Scharifker–Hills invariants of the current maximum: margin comments

The claim. A potential step starts the deposition of metal as separate three-dimensional nuclei on a flat inert electrode, and diffusion of the metal ion limits their growth. The current density i(t) rises, passes a maximum i_m at time t_m, and falls. Then

i_m² t_m = p (zFc)² D,

with p = 0.1629 if all nuclei are born at t = 0 (instantaneous nucleation) and p = 0.2598 if they are born at a constant rate (progressive nucleation). Neither the number of nuclei nor the rate of their birth enters.

Symbols. z is the number of electrons per deposited atom, F the Faraday constant, c the bulk concentration of the metal ion in moles per volume, D its diffusion coefficient, and V the molar volume of the deposit. Cathodic current counts as positive. The current density i refers to the whole flat area of the electrode and contains the deposition current alone.

1. At “diffusion-controlled growth”: the premises

(a) The metal ion moves by diffusion, without migration or convection, in a half-space of solution that starts at the uniform concentration c. From t = 0 on, its concentration at the surface of the deposit is zero.

(b) Each nucleus is a hemisphere that starts with radius zero. As long as it is alone, the concentration around it is the steady profile that belongs to its momentary radius.

(c) Nuclei are born at random points, independently of one another, as a Poisson process over the whole electrode. Births inside the diffusion zones of older nuclei are counted too.

(d) Each nucleus is assigned a disc on the electrode. The area of the disc is such that planar diffusion to it, at the time t since the step, would carry the current of the nucleus when alone. Where discs overlap, the shared area carries the planar current density once.

Premises (a) and (b) fix the current of one nucleus, (c) fixes the statistics, and (d) is the model of overlap. The values of p belong to these four premises together.

2. At “the current of a single nucleus”: where the square root of time comes from

Let r₀ be the radius of the hemisphere and r the distance from its centre. The steady diffusion equation is d/dr(r² dC/dr) = 0. With C(r₀) = 0 and C = c far away, its solution is

C(r) = c (1 − r₀/r).

This profile has no gradient normal to the flat electrode, so it also satisfies the condition that no ion reacts on the bare surface. The gradient at the deposit is c/r₀, and the molar flux into it is Dc/r₀.

The flux adds volume at the rate V·Dc/r₀ per unit of surface, which is the speed of the surface:

dr₀/dt = VDc/r₀.

Integration from radius zero gives, at age w,

r₀² = 2DcVw.

The current is zF times the flux times the hemispherical area 2πr₀²:

I₁(w) = zF · 2πr₀² · Dc/r₀ = 2πzFDc (2DcVw)^(1/2).

The area grows as w while the flux density falls as w^(−1/2), so the current of a lone nucleus rises as w^(1/2).

3. At “the Cottrell current”: where π enters

For planar diffusion to a surface held at zero concentration, the profile at height y is

C(y,t) = c erf[y/(2(Dt)^(1/2))].

It satisfies ∂C/∂t = D ∂²C/∂y², vanishes at y = 0, and tends to c for t → 0 at any y > 0. Its gradient at y = 0 is c/(πDt)^(1/2). The planar current density is therefore

i_C(t) = zFc [D/(πt)]^(1/2).

One combination of this current is free of time:

i_C² t = (zFc)² D/π.

The whole result rests on this line. What remains is to find which fraction of i_C flows at the maximum.

4. At “the equivalent diffusion zone”: two clocks

A nucleus born at time u has the age w = t − u. Its own current depends on w, while the planar current density of premise (d) depends on t. The two times coincide for nuclei born at t = 0 and differ for all later ones. The disc area is the quotient:

S = I₁(w)/i_C(t) = πkD (tw)^(1/2), with k = (8πcV)^(1/2).

To verify the factor, insert both currents. The quotient is 2πD (2πcV)^(1/2) (tw)^(1/2), and 2(2πcV)^(1/2) = (8πcV)^(1/2). The number k has no dimension, since cV is a ratio of volumes.

For w = t the disc has the area πkDt and grows in proportion to time.

5. At “allowing for overlap”: why an exponential

Let s(t) be the sum of all disc areas per unit area of electrode, with overlaps counted as often as they occur. This sum is called the extended coverage. It can exceed 1.

Choose a fixed point on the electrode. A nucleus born at u covers the point if its centre lies within one disc radius of it, that is, inside a region of area S. By premise (c), the number of nuclei born between u and u + du in that region is a Poisson variable, and its mean is the birth rate per area times S du. Numbers from separate intervals are independent, and a sum of independent Poisson variables is again a Poisson variable. The number of discs over the point therefore has the mean s, and the probability of finding none is e^(−s).

All points are equivalent, so the covered fraction is

θ = 1 − e^(−s),

and by premise (d)

i(t) = i_C(t) [1 − e^(−s(t))].

For small s the bracket tends to s, and i tends to i_C s. By the definition of the disc this is the sum of the currents of lone nuclei. For large s the bracket tends to 1, and i tends to the planar current. The formula joins both limits.

6. At “instantaneous” and “progressive”: the two extended coverages

Instantaneous: N nuclei per unit area all have the age t. Hence

s = NπkD t.

Progressive: nuclei are born at the constant rate a per unit area and time. The integral runs over the age w from 0 to t:

s = aπkD t^(1/2) ∫₀ᵗ w^(1/2) dw = (2/3) aπkD t².

The factor 2/3 comes from the two clocks of comment 4. If the disc area were taken as πkDw, with one clock, the factor would be 1/2. The larger factor may be written as 1/2 times 4/3, with the 4/3 absorbed in a modified constant k′ = 4k/3. Both forms are proportional to t², and the next two comments show that the power alone decides p. The factor matters when a is calculated from t_m.

Both cases have the form s = b tⁿ, with n = 1 for instantaneous and n = 2 for progressive nucleation.

7. At “setting the derivative to zero”: one maximum, and why

The logarithm of the current is a constant − (1/2) ln t + ln(1 − e^(−s)). Since t ds/dt = ns,

t d(ln i)/dt = −1/2 + ns/(e^s − 1).

Define h(s) = (e^s − 1)/s. Its power series is 1 + s/2! + s²/3! + …, and all terms are positive. So h rises steadily from 1 at s = 0 to infinity. The derivative above is n/h(s) − 1/2. It is positive while h < 2n and negative once h > 2n. For n > 1/2 the current thus rises to one maximum and falls ever after. At the maximum s takes the value x that solves

e^x = 1 + 2nx, x > 0.

The root x = 0 also satisfies this equation. It belongs to t = 0 and is not the maximum. The positive roots are

instantaneous, e^x = 1 + 2x: x₁ = 1.2564;
progressive, e^x = 1 + 4x: x₂ = 2.3367.

8. At “hence the product”: where the nuclei drop out

At the maximum i_m = i_C(t_m) (1 − e^(−x)). Square this, multiply by t_m, and use the last line of comment 3:

i_m² t_m = (zFc)² D (1 − e^(−x))²/π.

So p = (1 − e^(−x))²/π, and x depends on n alone. The two values are

instantaneous: covered fraction 0.7153, p₁ = 0.1629;
progressive: covered fraction 0.9034, p₂ = 0.2598.

The density N and the rate a sit in b, and b sets the time at which s reaches x:

t_m = (x/b)^(1/n).

Written out, t_m = x₁/(NπkD) in the first case and t_m = [3x₂/(2aπkD)]^(1/2) in the second. Hence t_m varies as N^(−1) or a^(−1/2). Because i_m² t_m is fixed, i_m varies as N^(1/2) or a^(1/4). More nuclei make the maximum earlier and higher, and the two changes cancel in i_m² t_m. They do not cancel in i_m t_m, which varies as N^(−1/2) or a^(−1/4).

The molar volume V also sits in b, through k. It drops out for the same reason.

9. At “the progressive value is the larger one”: a reason without numbers

At the maximum h(x) = 2n. Since h rises with x, a larger n means a larger x, a larger covered fraction and a larger p. The covered fraction stays below 1, so for every n > 1/2

i_m² t_m < (zFc)² D/π,

which is a bound of 0.3183 on p.

10. At “between the two limits”: a finite supply of sites

Let N sites per unit area turn into nuclei at the rate A per free site. The birth rate per area is then ν(u) = AN e^(−Au), and the extended coverage becomes

s(t) = πkD t^(1/2) J(t), J(t) = ∫₀ᵗ ν(u) (t − u)^(1/2) du.

This s is no power of t. But the argument of comment 7 uses n through t ds/dt = ns alone, so at a maximum h(s) = 2n still holds if n is read as the local slope n = d(ln s)/d(ln t) = 1/2 + tJ′/J. This slope has two bounds.

Lower bound. Differentiation gives tJ′ = (1/2) ∫₀ᵗ ν(u) (t − u)^(1/2) [t/(t − u)] du, since the integrand of J vanishes at u = t. The bracket exceeds 1 for u > 0. So tJ′ > J/2 and n > 1.

Upper bound. With u = tv, J = t^(3/2) ∫₀¹ ν(tv) (1 − v)^(1/2) dv. The integral falls as t grows, because ν falls. So tJ′ < 3J/2 and n < 2.

A maximum exists. For small t, ν ≤ AN makes s at most a constant times t², so i ≤ i_C s tends to zero. For large t, i ≤ i_C tends to zero as well. In between i is positive and smooth. At the maximum 2 < h(s) < 4, hence x₁ < s < x₂, and therefore

p₁ < i_m² t_m/[(zFc)² D] < p₂.

A test case has the assumed ratio NπkD/A = 1. A direct numerical search for its maximum gives p = 0.2190, which lies between the limits.

A product between the two values thus fits a finite A in this model. The product then depends on the ratio NπkD/A, and the independence from the nuclei belongs to the two limits.

11. At “c”: which concentration is meant

Suppose that the concentration at the deposit is held at a value c_s above zero, equal on all nuclei. The difference C − c_s obeys the same diffusion equations, is zero at the deposit, and tends to c − c_s far away. Every c in comments 2 to 8 is then replaced by c − c_s, and

i_m² t_m = p [zF(c − c_s)]² D.

The form with c belongs to c_s = 0, which is premise (a).

12. At “the transient in reduced form”: no new information in the constants

Divide i² by i_m² and insert b = x/t_mⁿ:

(i/i_m)² = (t_m/t) [1 − exp(−x (t/t_m)ⁿ)]²/(1 − e^(−x))².

The prefactor 1/(1 − e^(−x))² equals 1/(πp). It is 1.954 for instantaneous and 1.225 for progressive nucleation. The reduced curve contains neither D nor c. It serves to distinguish n = 1 from n = 2, and the product i_m² t_m then yields D:

D = i_m² t_m/[p (zFc)²].

The order matters. If the same reading is evaluated with p₁ instead of p₂, the resulting D is larger by the factor p₂/p₁ = 1.595.

13. At “the zones overlap”: zones, not crystals

In the instantaneous case the base areas of the hemispheres, with the radius of free growth, add up at t_m to

Nπr₀² = 2πNDcV t_m = 2cV x₁/k = x₁ [cV/(2π)]^(1/2)

per unit area of electrode. This sum does not contain N. It is governed by cV, the volume of metal held in a unit volume of solution. For small cV the current passes its maximum while the bases occupy a small part of the electrode. The competition at the maximum is for ions in the solution.

14. Numerical illustration: silver on vitreous carbon from an ammonia bath

The model electrode is flat vitreous carbon, taken as inert between the nuclei. All silver(I) in the bath is taken to be the complex Ag(NH₃)₂⁺, which is reduced by

Ag(NH₃)₂⁺ + e⁻ → Ag + 2 NH₃, so z = 1.

The bath contains c = 10 mol/m³ of silver(I). The diffusion coefficient D = 10⁻⁵ cm²/s and the molar volume V = 10 cm³/mol are assumed. So are a nucleus density N = 10⁶ cm⁻² for the instantaneous case and a birth rate a = 10⁷ cm⁻² s⁻¹ for the progressive case. Each case is repeated with four times as many nuclei or four times the rate. The results belong to this model.

The common factor is (zFc)² D = 9.309 mA² s cm⁻⁴, and k = 0.0501.

Instantaneous, N = 10⁶ cm⁻²:
t_m = 0.798 s, i_m = 1.38 mA/cm², i_m² t_m = 1.516 mA² s cm⁻⁴

Instantaneous, 4N:
t_m = 0.199 s, i_m = 2.76 mA/cm², i_m² t_m = 1.516 mA² s cm⁻⁴

Progressive, a = 10⁷ cm⁻² s⁻¹:
t_m = 0.472 s, i_m = 2.26 mA/cm², i_m² t_m = 2.418 mA² s cm⁻⁴

Progressive, 4a:
t_m = 0.236 s, i_m = 3.20 mA/cm², i_m² t_m = 2.418 mA² s cm⁻⁴

Four times N divides t_m by 4 and doubles i_m. Four times a halves t_m and multiplies i_m by √2. Within each pair the product stays the same. Divided by (zFc)² D, it returns 0.1629 for the instantaneous pair and 0.2598 for the progressive pair.

The nucleus density N takes the values 2.5 × 10⁵, 10⁶ and 4 × 10⁶ cm⁻² in the three instantaneous transients plotted here against time, with c = 10 mol/m³, D = 10⁻⁵ cm²/s and V = 10 cm³/mol held fixed. More nuclei make the maximum earlier and higher, but all three maxima lie on the one line i² t = p₁ (zFc)² D. This line runs below the planar current i_C and parallel to it, and each transient approaches i_C after its maximum.

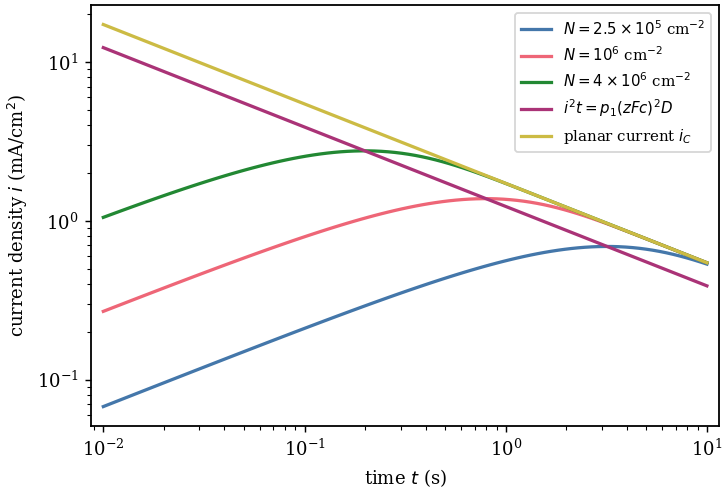

By comment 13, the silver hemispheres of the instantaneous case occupy a fraction 0.00501 of the carbon at the maximum, for N and for 4N alike, while their diffusion discs cover the fraction 0.715.